# Germanium limit for disilicide formation on a SiGe alloy

## System, conventions and statement

A monosilicide MSi of a metal M is in contact with a crystalline alloy $\mathrm{Si}_{1-x}\mathrm{Ge}_x$. The disilicide forms by taking silicon out of the alloy:

$$\mathrm{MSi}+\mathrm{Si\,(alloy)}\longrightarrow\mathrm{MSi_2}.\tag{1}$$

**Conventions**

- The temperature $T$ and the total pressure $P$ are fixed. $R$ is the gas constant.
- $x$ is the germanium atom fraction of the alloy at the moment considered, $0\le x<1$.
- The extent of reaction $\xi$ is the number of moles of $\mathrm{MSi_2}$ formed. It equals the number of moles of Si taken from the alloy. Reaction energies are per mole of this reaction, not per mole of atoms.
- $g_i$ is the molar Gibbs energy of the pure solid $i$ at $T$ and $P$. Pure Si and pure Ge are taken in the crystal structure of the alloy.

The reaction free energy with pure silicon is

$$\Delta G_0=g_{\mathrm{MSi_2}}-g_{\mathrm{MSi}}-g_{\mathrm{Si}}.\tag{2}$$

The driving force is the fall of the total Gibbs energy $G$ per mole of reaction:

$$D=-\left(\frac{\partial G}{\partial\xi}\right)_{T,P}.\tag{3}$$

By the second law, reaction (1) can run forward for $D>0$ and backward for $D<0$.

**Premises shared by both derivations**

- **S1.** Both silicides are stoichiometric and dissolve no germanium. No further solid phase forms.
- **S2.** The alloy is one phase of uniform composition. The germanium of the consumed alloy is rejected into the alloy that remains.
- **S3.** All solids are unstrained bulk phases, with no interface term in $G$.
- **S4.** $\Delta G_0<0$, so that $-\Delta G_0=|\Delta G_0|$.

The alloy is also taken to be an ideal solution. Each derivation states that premise in its own terms.

**Result to be derived**

$$D(x)=|\Delta G_0|+RT\ln(1-x).\tag{4}$$

The driving force vanishes at the germanium limit

$$x^*=1-\exp\left(-\frac{|\Delta G_0|}{RT}\right).\tag{5}$$

## Derivation 1: minimum of the Gibbs energy

Method: count the arrangements of the alloy, write $G$ of the closed system as a function of $\xi$, and differentiate.

### Step 1. Gibbs energy of the alloy

The alloy holds $n_{\mathrm{Si}}$ and $n_{\mathrm{Ge}}$ moles, with $n=n_{\mathrm{Si}}+n_{\mathrm{Ge}}$. The corresponding atom numbers are $N_{\mathrm{Si}}$, $N_{\mathrm{Ge}}$ and $N$.

- **A1.** Every arrangement of the atoms on the $N$ sites has the same Gibbs energy, $n_{\mathrm{Si}}g_{\mathrm{Si}}+n_{\mathrm{Ge}}g_{\mathrm{Ge}}$, vibrations included.
- **A2.** The atom numbers are large, and the terms proportional to $N$ are kept.

By A1 all arrangements are equally probable, and Boltzmann's formula gives the entropy of mixing:

$$S_{\mathrm{mix}}=k_B\ln\frac{N!}{N_{\mathrm{Si}}!\,N_{\mathrm{Ge}}!}.$$

Insert Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$. The linear terms cancel because $N=N_{\mathrm{Si}}+N_{\mathrm{Ge}}$. With A2,

$$S_{\mathrm{mix}}=-nR\,f(x),\qquad f(x)=x\ln x+(1-x)\ln(1-x).$$

The Gibbs energy of the alloy is therefore

$$G_{\mathrm{alloy}}=n_{\mathrm{Si}}g_{\mathrm{Si}}+n_{\mathrm{Ge}}g_{\mathrm{Ge}}+nRT\,f(x).\tag{6}$$

### Step 2. Mass balance

Start with $m$ moles of MSi and $n_0$ moles of alloy of germanium fraction $x_0>0$. By S1 and S2 the amounts at extent $\xi$ are:

| Constituent | Amount |
|---|---|
| MSi | $m-\xi$ |
| $\mathrm{MSi_2}$ | $\xi$ |
| Si in the alloy | $n_0(1-x_0)-\xi$ |
| Ge in the alloy | $n_0x_0$ |

The alloy shrinks to $n=n_0-\xi$ at a fixed amount of germanium, so

$$x(\xi)=\frac{n_0x_0}{n_0-\xi},\qquad \frac{dx}{d\xi}=\frac{x}{n_0-\xi}.\tag{7}$$

By S3 the total Gibbs energy is the sum over the three phases. The terms in the $g_i$ that contain $\xi$ combine to $\xi\,\Delta G_0$ by (2):

$$G(\xi)=\text{const}+\xi\,\Delta G_0+RT\,(n_0-\xi)\,f\big(x(\xi)\big).\tag{8}$$

### Step 3. Differentiate

The mixing term depends on $\xi$ through the amount of alloy and through its composition. With (7),

$$\frac{d}{d\xi}\big[(n_0-\xi)f\big]=-f+xf'.\tag{9}$$

Since $f'=\ln x-\ln(1-x)$,

$$-f+xf'=-x\ln x-(1-x)\ln(1-x)+x\ln x-x\ln(1-x)=-\ln(1-x).$$

Hence

$$\frac{dG}{d\xi}=\Delta G_0-RT\ln(1-x).$$

Definition (3) and S4 turn this into

$$D=|\Delta G_0|+RT\ln(1-x),$$

which is (4). Setting $D=0$ gives $1-x^*=\exp(-|\Delta G_0|/RT)$, which is (5).

### Step 4. The share of the rejected germanium

The derivatives of (6) with respect to the two amounts are the chemical potentials

$$\mu_{\mathrm{Si}}=g_{\mathrm{Si}}+RT\ln(1-x),\qquad \mu_{\mathrm{Ge}}=g_{\mathrm{Ge}}+RT\ln x.\tag{10}$$

One mole of silicon is contained in $1/(1-x)$ moles of alloy, together with $x/(1-x)$ moles of germanium. At fixed $x$, split the reaction into three stages, each counted per mole of reaction:

| Stage | Change of $G$ |
|---|---|
| Separate that alloy into pure Si and pure Ge | $-RT\ln(1-x)-RT\,\dfrac{x}{1-x}\ln x$ |
| React the pure Si with MSi | $\Delta G_0$ |
| Dissolve the Ge in the remaining alloy | $+RT\,\dfrac{x}{1-x}\ln x$ |

The terms in $\ln x$ cancel, and the sum is $-D$. Equation (4) thus already contains the rejection of germanium, and no separate term is to be added for it.

### Step 5. The zero is a minimum

A second derivative, again with (7), gives

$$\frac{d^2G}{d\xi^2}=\frac{RT\,x}{(1-x)(n_0-\xi)}>0.$$

So $G(\xi)$ is convex and has a single minimum in the allowed range of $\xi$. There are two cases.

- For $x_0\ge x^*$ the minimum lies at $\xi=0$, and no disilicide forms.
- For $x_0<x^*$ the reaction enriches the alloy in germanium until $x=x^*$ or until the monosilicide is used up.

In the second case, solving (7) for $\xi$ at $x=x^*$ gives the equilibrium extent

$$\xi_{\mathrm{eq}}=\min\left[m,\;n_0\left(1-\frac{x_0}{x^*}\right)\right].\tag{11}$$

Suppose that the reaction stops at $x^*$. Insert $\Delta G_0=RT\ln(1-x^*)$ into (8). The terms in $\xi_{\mathrm{eq}}$ cancel, and the Gibbs energy released is

$$G(0)-G(\xi_{\mathrm{eq}})=n_0RT\left[x_0\ln\frac{x_0}{x^*}+(1-x_0)\ln\frac{1-x_0}{1-x^*}\right].\tag{12}$$

By (3) this equals $\int_0^{\xi_{\mathrm{eq}}}D\,d\xi$. It is less than $D(x_0)\,\xi_{\mathrm{eq}}$, because $D$ falls as the reaction proceeds.

## Derivation 2: rate balance and reversible work

Method: find the silicon vapour pressure of the alloy from rates of attachment and detachment. Then carry silicon reversibly through the vapour to the silicides and add up the work. No entropy of mixing and no equation of Derivation 1 is used.

### Step 1. A growth row

The alloy exchanges atoms with a vapour of Si and Ge atoms at the partial pressures $p_{\mathrm{Si}}$ and $p_{\mathrm{Ge}}$.

- **B1.** The crystal is built of rows of atoms, which grow and shrink one atom at a time at their free end. The composition of a long row is that of the alloy.
- **B2.** An atom of species $i$ attaches to the end at the rate $\kappa_ip_i$. An end atom of species $i$ leaves at the rate $\nu_i$. The coefficients $\kappa_i$ and $\nu_i$ do not depend on the neighbouring atoms.

The state of a row is its sequence $s$ of atoms. Its length $\ell$ runs from 0 to a maximum $L$, and the limit $L\to\infty$ is taken at the end. Write $si$ for the sequence $s$ with an atom $i$ added, and $w(s)$ for the stationary probability of $s$.

### Step 2. Stationary state

Every non-empty sequence has one parent, obtained by removing its last atom. The states and the transitions between them therefore form a tree.

Cutting one link splits a tree into two parts. In the stationary state the probability of each part is constant, so the net current through that link is zero:

$$w(s)\,\kappa_ip_i=w(si)\,\nu_i.\tag{13}$$

Define $q_i=\kappa_ip_i/\nu_i$. Apply (13) atom by atom, starting from the empty row, whose probability is $w_0$. A sequence with $j$ silicon atoms and $k$ germanium atoms has

$$w(s)=w_0\,q_{\mathrm{Si}}^{\,j}\,q_{\mathrm{Ge}}^{\,k}.\tag{14}$$

Each position holds either species. The sum over all sequences of length $\ell$ is then

$$w_\ell=w_0\,Q^\ell,\qquad Q=q_{\mathrm{Si}}+q_{\mathrm{Ge}}.$$

### Step 3. Coexistence of crystal and vapour

The length has a geometric distribution. For $L\to\infty$:

- If $Q<1$, the mean length tends to the finite value $Q/(1-Q)$. A long row evaporates.
- If $Q>1$, the mean of $L-\ell$ tends to the finite value $1/(Q-1)$. The row grows until it fills the space allowed.
- If $Q=1$, all lengths are equally probable. The crystal coexists with the vapour.

At fixed length, (14) is a product with one factor for each position. The positions are thus independent, and each holds germanium with probability $q_{\mathrm{Ge}}/Q$. By B1 this probability is $x$. At coexistence,

$$q_{\mathrm{Ge}}=x,\qquad q_{\mathrm{Si}}=1-x.\tag{15}$$

Call the equilibrium silicon pressure over the alloy $p_a$. The definition of $q_{\mathrm{Si}}$ gives

$$p_a(x)=(1-x)\,p_0,\qquad p_0=\frac{\nu_{\mathrm{Si}}}{\kappa_{\mathrm{Si}}}.\tag{16}$$

Setting $x=0$ identifies $p_0$ as the vapour pressure of pure silicon. Equation (16) is Raoult's law, obtained here from the rates.

### Step 4. Silicon pressure of the silicide pair

In a second chamber, a mixture of the two silicides is in equilibrium with silicon vapour:

$$\mathrm{MSi}+\mathrm{Si\,(vapour)}\rightleftharpoons\mathrm{MSi_2}.$$

By S1 and S3 neither solid has a variable composition or a size-dependent property. At given $T$ and $P$ this equilibrium therefore fixes one silicon pressure $p_s$. It depends neither on the amounts of the two silicides nor on $x$.

### Step 5. Reversible transfer

- **B3.** The vapour is an ideal monatomic gas. The amount of it stored over the solids is left out of the mass balance.
- **B4.** A cylinder with a piston can be joined to either chamber through a membrane that passes silicon and nothing else. An inert gas keeps the solids at the pressure $P$. All strokes are reversible and isothermal.

Transfer $d\xi$ moles of silicon in three strokes, and count work done on the piston as positive. The change of $x$ during the transfer is of order $d\xi$, so it enters the work at second order.

1. Draw the silicon from the alloy chamber at the constant pressure $p_a$. It fills the volume $V_a=RT\,d\xi/p_a$ and does the work $p_aV_a=RT\,d\xi$. The germanium stays behind, as S2 requires.
2. Close the cylinder and change its volume to $V_s=RT\,d\xi/p_s$. The work is
$$\int_{V_a}^{V_s}\frac{RT\,d\xi}{V}\,dV=RT\ln\frac{p_a}{p_s}\,d\xi.$$
3. Push the vapour into the silicide chamber at the constant pressure $p_s$, where it converts $d\xi$ moles of MSi. The work is $-p_sV_s=-RT\,d\xi$.

The first and third contributions cancel. The cylinder ends empty, as it began, and the net change of the solids is reaction (1) advanced by $d\xi$.

At fixed $T$ and $P$, the reversible work delivered, apart from expansion work against $P$, equals $-dG$. By (3),

$$D=RT\ln\frac{p_a(x)}{p_s}.\tag{17}$$

### Step 6. Eliminate the pressures

Run the same transfer with pure silicon in the first chamber. Then $p_a=p_0$, and the driving force is $|\Delta G_0|$ by (2) and S4:

$$|\Delta G_0|=RT\ln\frac{p_0}{p_s}.\tag{18}$$

Insert (16) into (17) and use (18):

$$D=RT\ln\frac{p_0}{p_s}+RT\ln(1-x)=|\Delta G_0|+RT\ln(1-x).$$

This is (4). The work vanishes when the alloy and the silicide pair have the same silicon pressure, $(1-x^*)\,p_0=p_s$. Hence

$$x^*=1-\frac{p_s}{p_0}=1-\exp\left(-\frac{|\Delta G_0|}{RT}\right),$$

which is (5). For $x>x^*$ the alloy has the lower silicon pressure, and any disilicide present can give up silicon to it.

## Worked case: a model of CoSi on SiGe

Take M = Co on $\mathrm{Si}_{0.8}\mathrm{Ge}_{0.2}$ at 800 °C, that is $T$ = 1073.15 K. The model has an ideal alloy, obeys S1 to S4 and has an assumed $|\Delta G_0|$ = 5 kJ/mol. The numbers below belong to this model and are not data on the cobalt silicides.

**Driving force and limit.** The thermal energy is $RT$ = 8.92 kJ/mol. Dilution of the silicon costs $-RT\ln(1-x_0)$ = 1.99 kJ/mol. Equations (4) and (5) give

- $D(x_0)$ = 3.01 kJ/mol, which is 60 % of the value on pure silicon;
- $x^*$ = 0.429, which lies above $x_0$, so the disilicide can form.

On this alloy the reaction has a positive driving force if $|\Delta G_0|$ exceeds 1.99 kJ/mol. The table repeats the calculation with three further assumed values. In its first row the alloy lies beyond the limit.

The plot below shows $D(x)$ from (4) at 800 °C for the four assumed values of $|\Delta G_0|$ in the table. Each curve starts at $|\Delta G_0|$ on pure silicon, falls by the same dilution term and crosses zero at its own limit $x^*$. The disilicide can form on the alloy with $x_0$ = 0.2 only if that crossing lies to the right of $x_0$, which fails for $|\Delta G_0|$ = 1 kJ/mol.

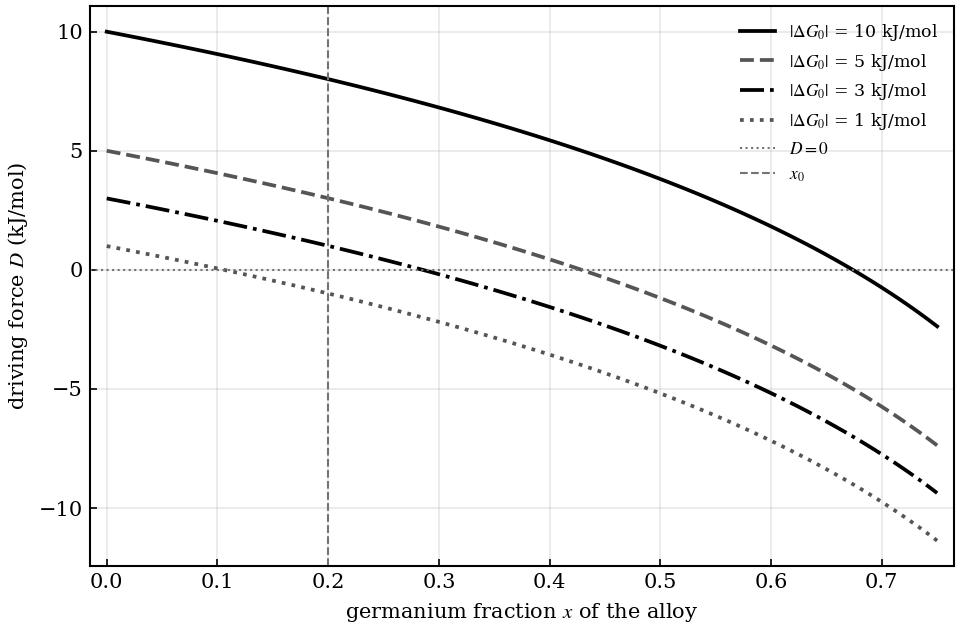

| Assumed $\lvert\Delta G_0\rvert$ (kJ/mol) | $x^*$ | $D(x_0)$ (kJ/mol) |
|---|---|---|
| 1 | 0.106 | -0.99 |
| 3 | 0.286 | 1.01 |
| 5 | 0.429 | 3.01 |
| 10 | 0.674 | 8.01 |

**Finite alloy layer.** Return to $|\Delta G_0|$ = 5 kJ/mol. By (11), full conversion needs $n_0/m\ge x^*/(x^*-x_0)$, which is 1.87 moles of alloy per mole of CoSi.

Take an assumed $n_0/m$ = 1.5. This layer holds 1.2 moles of silicon per mole of CoSi, more than the reaction requires. The reaction nevertheless stops at the converted fraction $\xi_{\mathrm{eq}}/m$ = 0.801, with CoSi, $\mathrm{CoSi_2}$ and alloy of composition $x^*$ in equilibrium. By (12), the driving force averaged over the conversion is 1.96 kJ/mol.

**Nucleation.** For this paragraph, relax S3 by giving a spherical disilicide nucleus an interface energy $\sigma$. Take $\sigma$ and the molar volume $v$ of the disilicide to be independent of $x$, and hold $x$ fixed while the nucleus forms. A nucleus of radius $r$ costs

$$\Delta G(r)=-\frac{4\pi r^3}{3}\,\frac{D}{v}+4\pi r^2\sigma.$$

For $D>0$, setting $d\Delta G/dr=0$ gives the critical radius and the barrier:

$$r_c=\frac{2\sigma v}{D},\qquad \Delta G_c=\frac{16\pi\sigma^3v^2}{3D^2}.$$

The barrier on the alloy is that on pure silicon multiplied by $(|\Delta G_0|/D)^2$. This factor is 2.76 at $x_0$ and diverges as $x$ approaches $x^*$ from below.

## What each route assumes

### Both routes

- **S1** makes the Gibbs energies of the silicides independent of $x$. It gives the constant $\Delta G_0$ in (8) and the constant $p_s$ in (17).
- **S2** lets a single number $x$ describe the alloy. It enters the mass balance (7) and the first stroke of the transfer. In (11), $n_0$ is the amount of alloy over which the rejected germanium spreads.
- **S3** makes $G$ a sum of bulk terms, so that $D$ does not depend on the size or shape of the phases.
- **S4** places the zero of $D$ inside the range $0<x^*<1$.

Both routes use the second law at fixed $T$ and $P$, and both take $\Delta G_0$ as an input at the temperature considered.

### Route 1

Ideality is a premise on energies: all arrangements of the alloy are equivalent (A1). Boltzmann's formula and the limit of large numbers (A2) then give the logarithm. No mechanism, rate or vapour is assumed.

To isolate the role of A1, add an excess term $n\,\Omega\,x(1-x)$ with constant $\Omega$ to (6). Rule (9), applied to $x(1-x)$ in place of $f$, gives $-x^2$. The driving force becomes

$$D=|\Delta G_0|+RT\ln(1-x)+\Omega x^2.\tag{19}$$

Its slope is $-RT/(1-x)+2\Omega x$. Since $x(1-x)\le 1/4$, the slope is negative for $\Omega<2RT$, and the zero is then unique. A positive $\Omega$ raises the limit. With an assumed $\Omega$ = 4 kJ/mol, the limit of the worked case moves from 0.429 to 0.486. The closed form (5) is the case $\Omega=0$.

### Route 2

Ideality is a premise on rates: attachment and detachment do not depend on the neighbours (B1, B2). The random arrangement of the atoms is a consequence, by (14). The logarithm comes from the isothermal work of an ideal gas (B3).

The membranes and the piston (B4) supply one reversible path. Because $G$ is a state function, the same $D$ applies when the silicon passes directly from solid to solid. The quantities $\kappa_i$, $\nu_i$, $p_0$ and $p_s$ drop out of (4) and (5).

Equations (17) and (18) use neither B1 nor B2. For any uniform alloy they combine to

$$D=|\Delta G_0|+RT\ln\frac{p_a}{p_0},$$

where $p_a/p_0$ is the activity of silicon. The row model serves to fix this activity at $1-x$.

### Relation between the two premises of ideality

By (15), the pressure of each species over the alloy is its atom fraction times its pressure over the pure solid. For an ideal vapour this gives the chemical potentials (10). Euler's relation, $G_{\mathrm{alloy}}=n_{\mathrm{Si}}\mu_{\mathrm{Si}}+n_{\mathrm{Ge}}\mu_{\mathrm{Ge}}$, then returns (6). The premises of Route 2 thus imply the Gibbs energy from which Route 1 proceeds.

The converse does not hold. Multiply the forward and backward rates of any link by the same neighbour-dependent factor. This violates B2, but the factor cancels in (13), and (14) to (16) are unchanged. For the germanium limit (5) it is sufficient that the ratios $\kappa_i/\nu_i$ be independent of the neighbours.